\section*{Question}

\textbf{Can the leading relativistic energy shift be derived from the Dirac equation without the $p^4$ and $\delta$-function operators?}

The Dirac Hamiltonian contains $c$ and $c^2$, so I cannot simply put $c=\infty$ in it and perturb around the result. The Pauli Hamiltonian gives the shift of order $c^{-2}$ as the sum of a mass--velocity, a Darwin and a spin--orbit term. But the first of these contains $p^4$, and the second contains $\nabla^2V$, which is a $\delta$ function for a point nucleus and involves the derivative of a $\delta$ function for a spherical square well. Can the Dirac equation be arranged so that $c\to\infty$ is an ordinary limit and the first correction is an ordinary integral? If so, why does that integral agree with the Pauli sum? I would like to see each step, and a check on a potential for which the Dirac equation can be solved directly.

\section*{Answer}

Yes. Write the small component as $\chi/c$. The Dirac equation then contains $c$ through a single term proportional to $1/c^2$. Its limit is the L\'evy-Leblond equation, which has the Schr\"odinger energies $E_0$, and the first correction is $1/c^2$ times the integral of $V-E_0$ over the density of the limiting $\chi$.

\subsection*{1. Premises and conventions}

One electron of mass $m$ moves in a static, real potential energy $V(\mathbf r)$, with no vector potential. The function $V$ vanishes at infinity and is bounded and piecewise smooth, except that it may have a Coulomb singularity at the origin. The limit $c\to\infty$ is taken at fixed $m$, $\hbar$ and $V$, and the expansion parameter is
\begin{equation}
\lambda=1/c^2 .
\end{equation}
Energies $E$ are measured from the rest energy $mc^2$. The momentum is $\mathbf p=-i\hbar\nabla$, the Pauli matrices are $\boldsymbol\sigma$, and for two-component spinors $\langle a|b\rangle=\int a^\dagger b\,d^3r$.

The states considered are bound states. Their components are taken to decay at infinity, and to be regular enough at the origin, that $\boldsymbol\sigma\cdot\mathbf p$ can be moved from one side of a scalar product to the other without a surface term. One further premise, on the existence of the limit, is stated in step 3.

For vector operators that commute with $\boldsymbol\sigma$, the Pauli matrices obey
\begin{equation}\label{eq:prod}
(\boldsymbol\sigma\cdot\mathbf A)(\boldsymbol\sigma\cdot\mathbf B)=\mathbf A\cdot\mathbf B+i\boldsymbol\sigma\cdot(\mathbf A\times\mathbf B),
\end{equation}
so that $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$.

\subsection*{2. Rescaling the small component}

In the standard representation, with large component $\varphi$ and small component $\psi_S$, the Dirac equation is
\begin{align}
V\varphi+c\,\boldsymbol\sigma\cdot\mathbf p\,\psi_S&=E\varphi,\\
c\,\boldsymbol\sigma\cdot\mathbf p\,\varphi+(V-2mc^2)\psi_S&=E\psi_S .
\end{align}
The second line gives $\psi_S=c\,\boldsymbol\sigma\cdot\mathbf p\,\varphi/(2mc^2+E-V)$. At a fixed point, and for finite $E$ and $\nabla\varphi$, this falls as $1/c$, while the product $c\psi_S$ that enters the first line stays finite. We therefore take that product as the unknown:
\begin{equation}
\chi=c\,\psi_S .
\end{equation}
Substituting, and dividing the second line by $c$, we get
\begin{align}
V\varphi+\boldsymbol\sigma\cdot\mathbf p\,\chi&=E\varphi,\label{eq:d1}\\
\boldsymbol\sigma\cdot\mathbf p\,\varphi-2m\chi&=\lambda(E-V)\chi .\label{eq:d2}
\end{align}
For finite $c$ this change of variable is invertible, so these two equations are equivalent to the Dirac equation. The squared norm of the four-component spinor becomes $\langle\varphi|\varphi\rangle+\lambda\langle\chi|\chi\rangle$.

Collect the two spinors into a column $\Psi=(\varphi,\chi)^T$. Equations \eqref{eq:d1} and \eqref{eq:d2} then form the generalized eigenvalue problem
\begin{equation}\label{eq:block}
(H_0+\lambda H_2)\Psi=E\,(S_0+\lambda S_2)\Psi ,
\end{equation}
where the subscripts count powers of $1/c$ and
\begin{equation}
H_0=\begin{pmatrix}V&\boldsymbol\sigma\cdot\mathbf p\\ \boldsymbol\sigma\cdot\mathbf p&-2m\end{pmatrix},\qquad
H_2=\begin{pmatrix}0&0\\0&V\end{pmatrix},
\end{equation}
\begin{equation}
S_0=\begin{pmatrix}1&0\\0&0\end{pmatrix},\qquad
S_2=\begin{pmatrix}0&0\\0&1\end{pmatrix}.
\end{equation}
All four operators are independent of $c$ and symmetric on the states considered. Both the Hamiltonian and the metric are linear in $\lambda$, and neither perturbation contains a derivative. Perturbation theory in $\lambda$ applied to \eqref{eq:block} is called direct perturbation theory.

\subsection*{3. The L\'evy-Leblond limit}

Follow one bound state as $\lambda\to0$. The remaining premise is that $E$ tends to a limit $E_0<0$, that $\varphi$ and $\chi$ tend in norm to limits $\varphi_0$ and $\chi_0$, and that $|V|^{1/2}\chi$ tends in norm to $|V|^{1/2}\chi_0$. We normalize so that $\langle\varphi_0|\varphi_0\rangle=1$. The solutions in steps 7 and 8 have these properties.

The right side of \eqref{eq:d2} then vanishes in the limit, which leaves $H_0\Psi_0=E_0S_0\Psi_0$, or
\begin{align}
V\varphi_0+\boldsymbol\sigma\cdot\mathbf p\,\chi_0&=E_0\varphi_0,\label{eq:ll1}\\
\boldsymbol\sigma\cdot\mathbf p\,\varphi_0-2m\chi_0&=0 .
\end{align}
This is the L\'evy-Leblond equation. Its second line contains neither the energy nor the potential, and fixes
\begin{equation}\label{eq:chi0}
\chi_0=\frac{\boldsymbol\sigma\cdot\mathbf p}{2m}\,\varphi_0 .
\end{equation}
Inserting this into \eqref{eq:ll1} and using \eqref{eq:prod} gives
\begin{equation}\label{eq:schr}
\Big(\frac{p^2}{2m}+V\Big)\varphi_0=E_0\varphi_0 .
\end{equation}
Conversely, each bound solution of \eqref{eq:schr}, completed by \eqref{eq:chi0}, solves the L\'evy-Leblond equation. The bound-state energies of the two equations are therefore the same, and since \eqref{eq:schr} does not act on spin, each spatial solution occurs with two spin states.

The rescaled component does not vanish in the limit. From \eqref{eq:chi0}, $\langle\chi_0|\chi_0\rangle=\langle T\rangle/2m$, where $\langle T\rangle$ is the expectation value of $p^2/2m$ in $\varphi_0$. The weight of the original small component, $\lambda\langle\chi|\chi\rangle$, is thus $\langle T\rangle/2mc^2$ to leading order.

\subsection*{4. The first correction}

Take the scalar product of \eqref{eq:block} with $\Psi_0$. Since $H_0$ is symmetric, it can act to the left, where it gives
\begin{equation}
\langle\Psi_0|H_0|\Psi\rangle=E_0\langle\Psi_0|S_0|\Psi\rangle=E_0\langle\varphi_0|\varphi\rangle .
\end{equation}
The operators $H_2$ and $S_2$ pick out the lower components. Hence
\begin{equation}
E_0\langle\varphi_0|\varphi\rangle+\lambda\langle\chi_0|V|\chi\rangle=E\langle\varphi_0|\varphi\rangle+\lambda E\langle\chi_0|\chi\rangle ,
\end{equation}
which rearranges to
\begin{equation}\label{eq:finite}
(E-E_0)\,\langle\varphi_0|\varphi\rangle=\lambda\,\langle\chi_0|V-E|\chi\rangle .
\end{equation}
No expansion has been made, so this identity holds at finite $c$. Now divide by $\lambda$ and let $\lambda\to0$. By the premise of step 3 and the Cauchy--Schwarz inequality, $\langle\varphi_0|\varphi\rangle\to1$ and $\langle\chi_0|V-E|\chi\rangle\to\langle\chi_0|V-E_0|\chi_0\rangle$. The quotient $(E-E_0)/\lambda$ therefore has a limit, which we call $E_2$:
\begin{equation}\label{eq:main}
\boxed{\;E=E_0+\frac{E_2}{c^2}+o(c^{-2}),\qquad E_2=\langle\chi_0|V-E_0|\chi_0\rangle\;}
\end{equation}
This is the first-order result of direct perturbation theory. It is valid for one electron in a static potential under the premises of steps 1 and 3.

If the level $E_0$ is degenerate, the same argument determines which combinations can be limits of Dirac states. Let $\varphi_0^a$ be an orthonormal basis of the level, let $\chi_0^a$ follow from \eqref{eq:chi0}, and write $\varphi_0=\sum_bC_b\varphi_0^b$. Equation \eqref{eq:finite} holds with any of these basis states on the left, and its limit is
\begin{equation}\label{eq:deg}
\sum_b\langle\chi_0^a|V-E_0|\chi_0^b\rangle\,C_b=E_2\,C_a .
\end{equation}
The coefficients thus form an eigenvector of a Hermitian matrix, with eigenvalue $E_2$.

Three consequences follow. First, \eqref{eq:main} is built from the values of $V$ and the first derivatives of $\varphi_0$; the potential is not differentiated. Second, since $\chi_0^\dagger\chi_0\ge0$, the classically allowed region $V<E_0$ lowers the level and the forbidden region $V>E_0$ raises it. Third, we have not expanded the factor $[2m+\lambda(E-V)]^{-1}$ that appears when $\chi$ is eliminated from \eqref{eq:d2}. Its geometric series requires $|E-V|<2mc^2$, a condition violated close to a Coulomb singularity for any finite $c$, and the derivation of \eqref{eq:main} does not use that condition.

\subsection*{5. Why this equals the Pauli sum}

Put $W=V-E_0$, and take $V$ to be smooth for the moment. Insert \eqref{eq:chi0} into \eqref{eq:main} and move one factor $\boldsymbol\sigma\cdot\mathbf p$ across:
\begin{equation}
4m^2E_2=\langle\varphi_0|(\boldsymbol\sigma\cdot\mathbf p)\,W\,(\boldsymbol\sigma\cdot\mathbf p)|\varphi_0\rangle .
\end{equation}
The left momentum operator either passes through $W$ or differentiates it, since $\mathbf pW=W\mathbf p-i\hbar\nabla V$. With \eqref{eq:prod} this gives
\begin{equation}\label{eq:op}
(\boldsymbol\sigma\cdot\mathbf p)W(\boldsymbol\sigma\cdot\mathbf p)=Wp^2-\hbar^2\,\nabla V\cdot\nabla+\hbar\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p).
\end{equation}
Consider the expectation values of the three terms in turn.

In the first, let $W$ act to the left. The Schr\"odinger equation \eqref{eq:schr} says that $W\varphi_0=-p^2\varphi_0/2m$, so this term equals $-\langle p^2\varphi_0|p^2\varphi_0\rangle/2m$, which is real.

The operator in the third term is Hermitian, because $\nabla\times\nabla V=0$, so its expectation value is also real.

Since $E_2$ is real, the second term must then equal its own real part. With the density $\rho=\varphi_0^\dagger\varphi_0$ we have $\mathrm{Re}\,(\varphi_0^\dagger\nabla\varphi_0)=\tfrac12\nabla\rho$, and the term is $-\tfrac12\hbar^2\int\nabla V\cdot\nabla\rho\,d^3r$.

Dividing by $4m^2$, we obtain $E_2=E_{\rm mv}+E_{\rm D}+E_{\rm so}$, with
\begin{align}
E_{\rm mv}&=-\frac{\langle p^2\varphi_0|p^2\varphi_0\rangle}{8m^3}=-\frac{\langle\varphi_0|W^2|\varphi_0\rangle}{2m},\label{eq:mv}\\
E_{\rm D}&=-\frac{\hbar^2}{8m^2}\int\nabla V\cdot\nabla\rho\,d^3r=\frac{\hbar^2}{8m^2}\int\rho\,\nabla^2V\,d^3r,\label{eq:dar}\\
E_{\rm so}&=\frac{\hbar}{4m^2}\langle\varphi_0|\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)|\varphi_0\rangle .\label{eq:so}
\end{align}
The second form of \eqref{eq:dar} follows from one more integration by parts. Multiplied by $1/c^2$, these are the mass--velocity, Darwin and spin--orbit terms, with $\langle p^4\rangle$ understood as $\langle p^2\varphi_0|p^2\varphi_0\rangle$. The operator $p^4$ has entered through the replacement of $W\varphi_0$ by $-p^2\varphi_0/2m$, and $\nabla^2V$ through two integrations by parts.

The equality extends to both potentials in the question. For a Coulomb singularity, exclude a small sphere of radius $r$ around it. The functions $\varphi_0$ and $\nabla\varphi_0$ are bounded, so the surface term of the first integration by parts is of order $r^2V$ and vanishes with $r$. At a finite step, $\varphi_0$ and $\nabla\varphi_0$ are continuous, so the $\delta$ function in $\nabla V$ multiplies a continuous function and has a definite integral. In both cases $\nabla^2V$ is read as a distribution.

\subsection*{6. Central potentials}

For $V=V(r)$, use normalized spherical spinors $\Omega_{\kappa\mu}$, where $\mu$ is the projection of the total angular momentum $j$. The label is $\kappa=-(l+1)$ for $j=l+\tfrac12$ and $\kappa=l$ for $j=l-\tfrac12$, so that $\kappa(\kappa+1)=l(l+1)$. With $\mathbf L=\mathbf r\times\mathbf p$, their eigenvalue equation and our phase convention are
\begin{equation}
\boldsymbol\sigma\cdot\mathbf L\,\Omega_{\kappa\mu}=-\hbar(\kappa+1)\Omega_{\kappa\mu},\qquad
\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa\mu}=-\Omega_{-\kappa\mu}.
\end{equation}
Equation \eqref{eq:prod} gives $\boldsymbol\sigma\cdot\mathbf p=(\boldsymbol\sigma\cdot\hat{\mathbf r})(-i\hbar\,\partial_r+i\boldsymbol\sigma\cdot\mathbf L/r)$. For any radial function $P$, with a prime denoting $d/dr$, it follows that
\begin{equation}
\boldsymbol\sigma\cdot\mathbf p\,\frac{P}{r}\,\Omega_{\kappa\mu}=\frac{i\hbar}{r}\Big(P'+\frac{\kappa P}{r}\Big)\Omega_{-\kappa\mu}.
\end{equation}
Set $\varphi=(P/r)\,\Omega_{\kappa\mu}$ and $\chi=i(Q/r)\,\Omega_{-\kappa\mu}$. Equations \eqref{eq:d1} and \eqref{eq:d2} become
\begin{align}
\hbar\,(Q'-\kappa Q/r)&=(V-E)P,\label{eq:r1}\\
\hbar\,(P'+\kappa P/r)&=[2m+\lambda(E-V)]\,Q .\label{eq:r2}
\end{align}
Spinors with different $\kappa$ or $\mu$ are orthogonal, so the matrix in \eqref{eq:deg} is diagonal in this basis. With $\int_0^\infty P_0^2\,dr=1$, the correction is a single radial integral:
\begin{equation}\label{eq:rad}
E_2=\int_0^\infty(V-E_0)\,Q_0^2\,dr,\qquad Q_0=\frac{\hbar}{2m}\Big(P_0'+\frac{\kappa P_0}{r}\Big).
\end{equation}
The two values of $j$ for a given $l>0$ share the same $P_0$ and $E_0$. Their splitting comes from the $\kappa$ in $Q_0$.

For comparison, use $\nabla V\times\mathbf p=(V'/r)\mathbf L$ in \eqref{eq:so} and carry out the angular integrals there and in \eqref{eq:dar}:
\begin{align}
E_{\rm D}&=-\frac{\hbar^2}{4m^2}\int_0^\infty V'P_0\Big(P_0'-\frac{P_0}{r}\Big)dr,\label{eq:rdar}\\
E_{\rm so}&=-\frac{\hbar^2}{4m^2}(\kappa+1)\int_0^\infty\frac{V'}{r}\,P_0^2\,dr .\label{eq:rso}
\end{align}

\subsection*{7. The Coulomb ground state}

In this step we use atomic units, in which $\hbar=m=1$, $V=-Z/r$ and the physical value of $c$ is $1/\alpha$, with $\alpha$ the fine-structure constant. The $1s$ state has $\kappa=-1$, $E_0=-Z^2/2$ and $P_0=2Z^{3/2}re^{-Zr}$. Equation \eqref{eq:rad} gives $Q_0=-ZP_0/2$. Since $\langle1/r\rangle=Z$,
\begin{equation}\label{eq:1s}
E_2=\frac{Z^2}{4}\Big(-Z^2+\frac{Z^2}{2}\Big)=-\frac{Z^4}{8},\qquad \frac{E_2}{c^2}=-\frac{Z^4\alpha^2}{8}.
\end{equation}
One factor $Z^2$ comes from the norm of $\chi_0$ and the other from $V-E_0$. Relative to $E_0$, the shift is $(Z\alpha)^2/4$.

On the Pauli route, $\langle1/r^2\rangle=2Z^2$ gives $\langle W^2\rangle=2Z^4-Z^4+Z^4/4$, so $E_{\rm mv}=-5Z^4/8$. With $\nabla^2V=4\pi Z\,\delta(\mathbf r)$ and $\rho(0)=Z^3/\pi$, the Darwin term is $E_{\rm D}=Z^4/2$. The spin--orbit term vanishes because $\kappa+1=0$. The sum is again $-Z^4/8$.

For $Z<c$, substitution shows that \eqref{eq:r1} and \eqref{eq:r2} are solved by
\begin{equation}
P\propto r^\gamma e^{-Zr},\qquad Q=-\frac{ZP}{1+\gamma},\qquad E=-\frac{Z^2}{1+\gamma},
\end{equation}
where $\gamma=\sqrt{1-\lambda Z^2}$. As $\lambda\to0$, $\gamma\to1$, and dominated convergence gives the limits in norm required in step 3. Expanding the energy gives $E=-Z^2/2-\lambda Z^4/8+O(\lambda^2)$, in agreement with \eqref{eq:1s}.

\subsection*{8. The spherical square well}

Let $V=-V_0$ for $r<R$ and $V=0$ for $r>R$, with $0<V_0<2mc^2$, and consider levels with $-V_0<E<0$. Define an energy unit and three dimensionless quantities:
\begin{equation}
E_R=\frac{\hbar^2}{2mR^2},\qquad \varepsilon=\frac{E}{E_R},\qquad v=\frac{V_0}{E_R},\qquad \eta=\frac{E_R}{2mc^2}.
\end{equation}

\paragraph{Dirac levels.} Where $V$ is constant, eliminating $Q$ between \eqref{eq:r1} and \eqref{eq:r2} gives
\begin{equation}
P''-\frac{l(l+1)}{r^2}P=-\frac{(E-V)\,[2m+\lambda(E-V)]}{\hbar^2}\,P .
\end{equation}
The solution oscillates inside with wave number $X/R$ and decays outside with decay constant $Y/R$, where
\begin{equation}\label{eq:XY}
X^2=(\varepsilon+v)\,[1+\eta(\varepsilon+v)],\qquad Y^2=-\varepsilon\,(1+\eta\varepsilon).
\end{equation}
Write $s=r/R$. For $l=0$, the regular inner solution is proportional to $\sin Xs$ and the decaying outer solution to $e^{-Ys}$. For $l=1$ they are proportional to $\sin(Xs)/(Xs)-\cos Xs$ and to $e^{-Ys}[1+1/(Ys)]$.

Let $D$ denote the value of $R(P'+\kappa P/r)/P$ at the edge of the well. Differentiating the inner and outer solutions gives
\begin{align}
\kappa=-1:&\quad D_{\rm in}=X\cot X-1,& D_{\rm out}&=-1-Y,\\
\kappa=+1:&\quad D_{\rm in}=\frac{X^2}{1-X\cot X},& D_{\rm out}&=-\frac{Y^2}{1+Y},\\
\kappa=-2:&\quad D_{\rm in}=\frac{X^2}{1-X\cot X}-3,& D_{\rm out}&=-\frac{Y^2}{1+Y}-3 .
\end{align}
These are the $s_{1/2}$, $p_{1/2}$ and $p_{3/2}$ cases. The radial equations are of first order with coefficients bounded near $R$, so $P$ and $Q$ are continuous there. By \eqref{eq:r2}, continuity of $Q/P$ means
\begin{equation}\label{eq:match}
\frac{D_{\rm in}(X)}{1+\eta(\varepsilon+v)}=\frac{D_{\rm out}(Y)}{1+\eta\varepsilon}.
\end{equation}
The roots $\varepsilon$ of this equation are the Dirac levels.

At $\eta=0$, write $x$ and $y$ for $X$ and $Y$. Then $x^2+y^2=v$, $E_0=-E_Ry^2$, and the condition reduces to $D_{\rm in}(x)=D_{\rm out}(y)$, the Schr\"odinger matching condition. From here on, $D$ is this common value. By the implicit function theorem a simple root depends smoothly on $\eta$. So do $P$ and $Q$, which decay exponentially, and the premise of step 3 is met.

\paragraph{The direct integral.} At $\lambda=0$, multiply \eqref{eq:r1} by $P_0$ and \eqref{eq:r2} by $Q_0$ and add them. The terms in $\kappa$ cancel:
\begin{equation}\label{eq:PQ}
\hbar\,(P_0Q_0)'=2mQ_0^2+(V-E_0)P_0^2 .
\end{equation}
Let $w_{\rm in}=\int_0^RP_0^2\,dr$ and $w_{\rm out}=1-w_{\rm in}$ be the probabilities inside and outside, and let $b=RP_0(R)^2$. The product $\hbar P_0Q_0$ vanishes at the origin and at infinity, and equals $E_R\,bD$ at the edge. The difference $V-E_0$ is $-E_Rx^2$ inside and $E_Ry^2$ outside. Integrating \eqref{eq:PQ} over each region therefore gives
\begin{align}
2m\int_0^RQ_0^2\,dr&=E_R\,(bD+x^2w_{\rm in}),\\
2m\int_R^\infty Q_0^2\,dr&=-E_R\,(bD+y^2w_{\rm out}).
\end{align}
Multiply each integral by its value of $V-E_0$, as \eqref{eq:rad} requires, and write $E_2/c^2=\eta E_R\,\varepsilon_2$. Then
\begin{equation}\label{eq:well}
\varepsilon_2=\underbrace{-x^2(bD+x^2w_{\rm in})}_{\text{inside}}\;\underbrace{-\,y^2(bD+y^2w_{\rm out})}_{\text{outside}} .
\end{equation}

\paragraph{The Pauli terms.} Here $V'=V_0\,\delta(r-R)$, and $R(P_0'-P_0/r)/P_0=D-\kappa-1$ at the edge. In the same unit $\eta E_R$, equations \eqref{eq:mv}, \eqref{eq:rdar} and \eqref{eq:rso} give
\begin{equation}\label{eq:wellpauli}
\begin{aligned}
\varepsilon_{\rm mv}&=-x^4w_{\rm in}-y^4w_{\rm out},\\
\varepsilon_{\rm D}&=-vb\,(D-\kappa-1),\\
\varepsilon_{\rm so}&=-vb\,(\kappa+1).
\end{aligned}
\end{equation}
The last two add to $-vbD$. Since $v=x^2+y^2$, the total is \eqref{eq:well}. For $l=1$, the $p_{3/2}$ level lies above the $p_{1/2}$ level by $3vb\,\eta E_R$ to this order.

\paragraph{Closed form for $s$ levels.} The matching condition $x\cot x=-y$ implies $\sin^2x=x^2/v$ and $\sin x\cos x=-xy/v$. With $P_0=A\sin xs$ inside, normalization requires
\begin{equation}
1=A^2R\Big(\frac12+\frac{y}{2v}+\frac{x^2}{2vy}\Big)=A^2R\,\frac{1+y}{2y},
\end{equation}
where the third term in the bracket is the outer part. It follows that
\begin{equation}
b=\frac{2x^2y}{v(1+y)},\qquad w_{\rm out}=\frac{x^2}{v(1+y)},\qquad D=-(1+y).
\end{equation}
Hence $-vbD=2x^2y$ and $x^4w_{\rm in}+y^4w_{\rm out}=x^2y\,(x^2+y)/(1+y)$, and \eqref{eq:well} becomes
\begin{equation}\label{eq:swell}
\varepsilon_2=\frac{x^2y\,(2+y-x^2)}{1+y}.
\end{equation}
The lowest $s$ level has $\pi/2<x<\pi$. Near the threshold of binding, $y\to0$ and $x\to\pi/2$, so the bracket is negative and the level is lowered. In a well deep enough that $y>\pi^2-2$, the bracket is positive: the forbidden region dominates and the level is raised.

\paragraph{Check against the Dirac condition.} Equation \eqref{eq:swell} can be recovered from \eqref{eq:match} without using \eqref{eq:main}. Put $\varepsilon=-y^2+\eta\varepsilon_2$ with $\varepsilon_2$ unknown. To first order in $\eta$, \eqref{eq:XY} gives
\begin{equation}
X-x=\eta\,\frac{\varepsilon_2+x^4}{2x},\qquad Y-y=-\eta\,\frac{\varepsilon_2+y^4}{2y}.
\end{equation}
To the same order, \eqref{eq:match} for $\kappa=-1$ reads $X\cot X+Y+\eta v(1+y)=0$. The derivative of $x\cot x$ at the unperturbed root is $-(y+v)/x$, so
\begin{equation}
\frac{(y+v)(\varepsilon_2+x^4)}{2x^2}+\frac{\varepsilon_2+y^4}{2y}=v(1+y).
\end{equation}
On the left, the coefficient of $\varepsilon_2$ is $v(1+y)/(2x^2y)$ and the remaining terms add to $v(x^2+y)/2$. Solving for $\varepsilon_2$ reproduces \eqref{eq:swell}.

\subsection*{9. Numerical illustration}

Take an electron in a model well with an assumed radius $R=0.01$ nm and an assumed depth $V_0=5000$ eV. Then $E_R=381.0$ eV, $v=13.12$ and $1/\eta=2682$, and the unit of the first-order shifts is $\eta E_R=0.1420$ eV.

The table lists the lowest level of each of the three symmetries. The inside and outside contributions come from \eqref{eq:well} and the three Pauli terms from \eqref{eq:wellpauli}. The Dirac shift $E-E_0$ comes from solving \eqref{eq:match} numerically, and the remainder is $E-E_0-E_2/c^2$.

\begin{center}
\begin{tabular}{lrrr}
\hline
 & $s_{1/2}$ & $p_{1/2}$ & $p_{3/2}$\\
\hline
$x$ & $2.4127$ & $3.3569$ & $3.3569$\\
$y$ & $2.7022$ & $1.3619$ & $1.3619$\\
$w_{\rm in}$ & $0.8802$ & $0.6771$ & $0.6771$\\
$b$ & $0.6475$ & $1.0716$ & $1.0716$\\
$D$ & $-3.7022$ & $-0.7853$ & $-3.7853$\\
$E_0$ (eV) & $-2782.1$ & $-706.6$ & $-706.6$\\
\hline
Inside (eV) & $-2.254$ & $-10.866$ & $-5.720$\\
Outside (eV) & $1.579$ & $0.064$ & $0.911$\\
Sum, $E_2/c^2$ (eV) & $-0.675$ & $-10.802$ & $-4.810$\\
\hline
Mass--velocity (eV) & $-5.144$ & $-12.370$ & $-12.370$\\
Darwin (eV) & $4.469$ & $5.563$ & $5.563$\\
Spin--orbit (eV) & $0$ & $-3.995$ & $1.997$\\
\hline
Dirac shift (eV) & $-0.674$ & $-10.746$ & $-4.803$\\
Remainder (meV) & $1.0$ & $56.1$ & $7.0$\\
\hline
\end{tabular}
\end{center}

In each column the negative inside contribution outweighs the positive outside one, so all three levels of this model are lowered. Their sum equals the sum of the three Pauli terms, up to the rounding of the entries. The first-order splitting of the $p$ level is $5.992$ eV, and the Dirac splitting is $5.943$ eV.

For each level the remainder is less than 1 per cent of the Dirac shift. Solving \eqref{eq:match} again with $c$ doubled, at the same $R$ and $V_0$, divides the three remainders by $16.00$, $15.94$ and $16.01$. These factors are close to $2^4=16$, the factor for a remainder of order $c^{-4}$.

Step 8 showed that the lowest $s$ level is lowered in a shallow well and raised in a deep one, and the figure follows this change as $V_0$ is varied at fixed $R=0.01$ nm. It shows the negative inside and positive outside contributions of \eqref{eq:well}, their sum $E_2/c^2$, and the Dirac shift $E-E_0$ from \eqref{eq:match}, which nearly coincides with the sum throughout. The sum changes sign where $x^2=2+y$, and in deeper wells the forbidden region dominates.

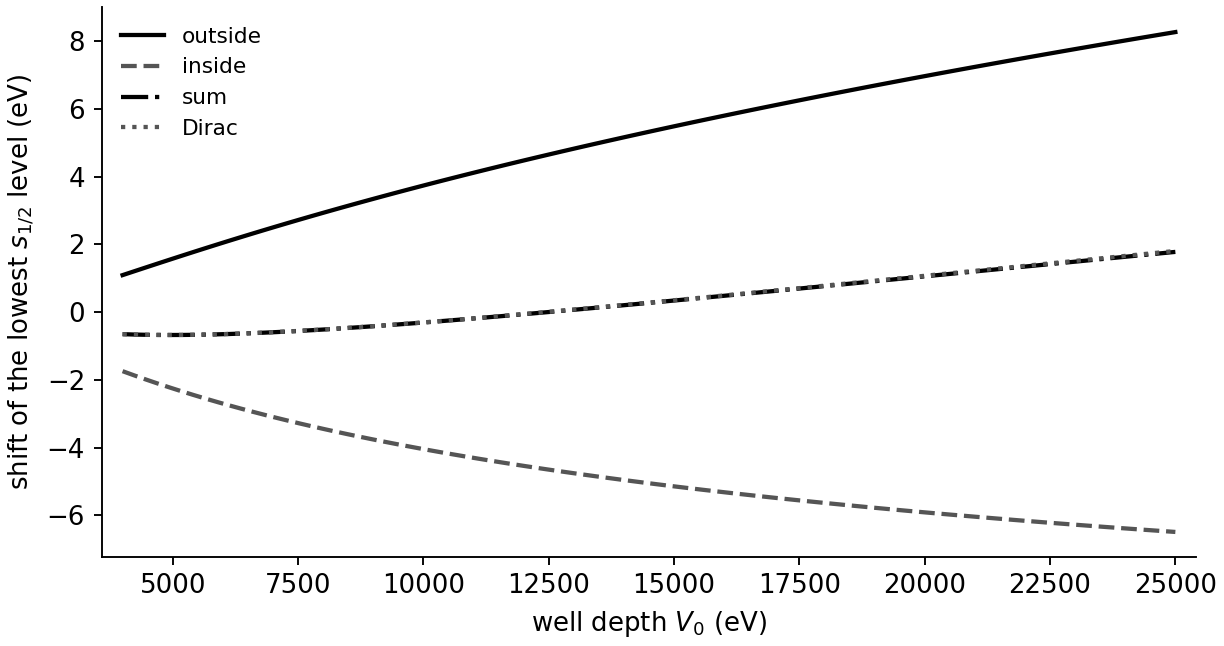

